# Extrapolating a lifetime test from short combs to a long product

Two comb-shaped electrodes, separated by a thin insulator, are held at a fixed high voltage until the insulator breaks down. The facing length $L$ is the length over which they face each other. A comb acts as a chain of independent, identical segments and fails with its first segment.

Let $F$ be the failed fraction and $H=-\ln(1-F)$. The usual method fits a Weibull law, $H=cLt^{\beta}$, with constants $c$ and $\beta$, and extends it to the product. Here the method is tried on a model whose answer is known: each 10 µm segment has an assumed lognormal lifetime, which gives the black curves. Both fits use noise-free failure times, with 30 combs per length. One fit includes all four tested lengths, the other only 1 mm.

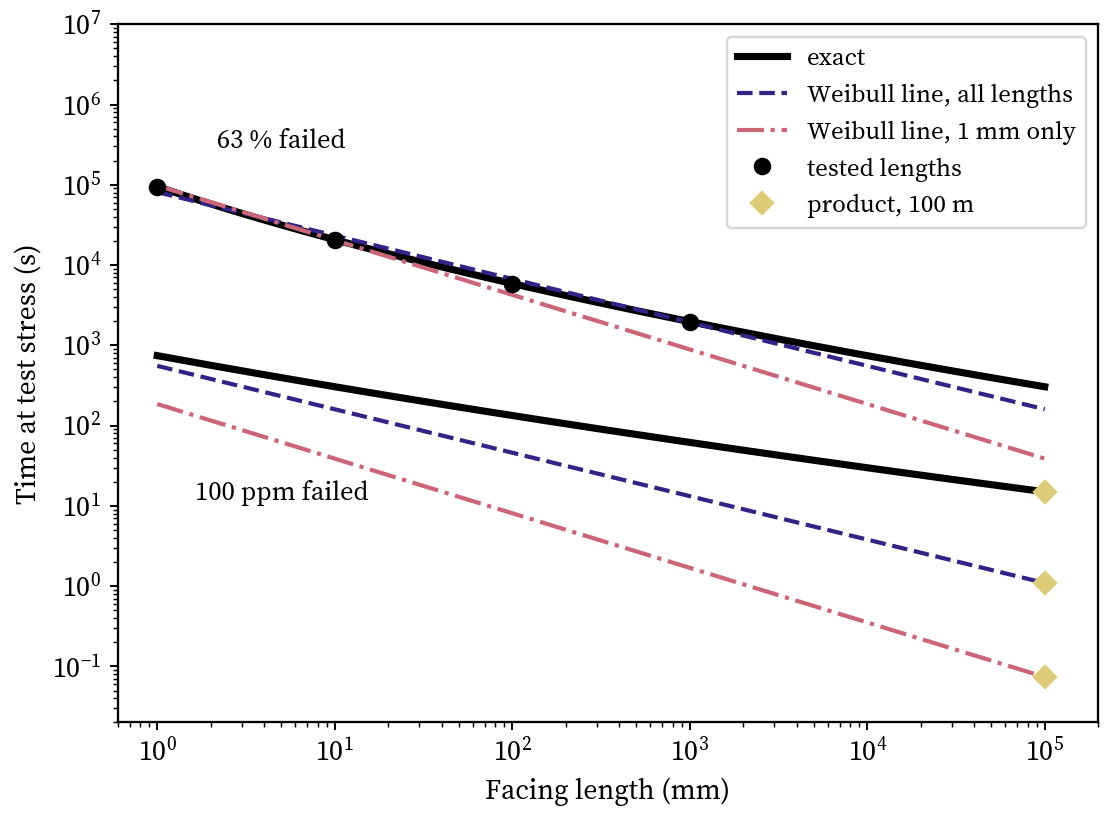

The upper group of curves belongs to $H=1$ (63 % failed), the lower to $H=10^{-4}$ (100 ppm failed).

## Exercise

1. Find $\beta$ for each fit from the upper group. Why does the choice of lengths change it?
2. Start on the lower black curve at 1 mm and move horizontally to the upper black curve. Repeat from 10 mm. What rule do you find, and does it require a Weibull law? Use it to convert the product target, 100 ppm at 100 m, into a length at which 63 % would have failed by the same time.
3. Among 30 combs, the earliest failure typically sits at $H\approx0.023$. Using your rule, how many decades of length separate the data in each fit from the product? By what factor does each fit miss the product life, and what in the black curves sets the direction of the miss?

## Solution

**1. The exponent.** At fixed $H$, the Weibull law gives $t\propto L^{-1/\beta}$, a straight line on these axes. Over the five decades of length, the upper salmon line falls by about 3.4 decades and the blue one by about 2.7. Hence

$$\beta_{\rm 1\,mm}\approx\frac{5}{3.4}\approx1.5,\qquad \beta_{\rm all}\approx\frac{5}{2.7}\approx1.9 .$$

The black curve is steepest at the left and flattens towards longer combs. Its local slope is $-1/\beta_{\rm loc}$, so the local exponent $\beta_{\rm loc}$ rises with length. Including longer combs feeds the fit with higher exponents.

**2. Trading failed fraction for length.** The horizontal moves end at $10^4$ mm and $10^5$ mm: four decades to the right each time. For independent, identical segments, $H=L\,g(t)$, where $g$ can be any increasing function starting from zero. Equal times therefore mean equal $H/L$. Lowering $H$ by $10^4$ has the same effect as lengthening the comb by $10^4$, with no Weibull law needed.

The product target thus corresponds to

$$10^5\ {\rm mm}\times10^4=10^9\ {\rm mm},$$

or 1000 km of comb at 63 % failed.

**3. Reach and error.** The same rule converts the earliest observed failures into equivalent lengths $L/H$:

| Fit | Longest comb | Reach of data | Decades left to $10^9$ mm |
|---|---:|---:|---:|
| 1 mm only | 1 mm | $1/0.023\approx43$ mm | 7.4 |
| all lengths | 1000 mm | $1000/0.023\approx4.3\times10^4$ mm | 4.4 |

Comparing the yellow diamonds, the all-lengths fit gives a life too short by a factor of about 14, and the 1 mm fit by about 200.

The direction follows from the continued flattening. Over its last decade of length, the lower black curve falls by only a factor of two, so

$$\beta_{\rm loc}\approx\frac{1}{\log_{10}2}\approx3.3 .$$

With $\beta\approx1.9$, the blue line falls by $10^{1/1.9}\approx3.4$ in the same decade. Each further decade of extrapolation widens the gap.

Two settings extend the reach: comb length and number of combs. Ten times as many combs bring the earliest failure down to roughly one tenth of its former $H$, which gains about the same decade as making the combs ten times longer. Neither setting makes the Weibull form correct beyond the data. The pessimistic error belongs to this lognormal model; a rare population of early-failing segments, missed by the test, could make the same method too optimistic.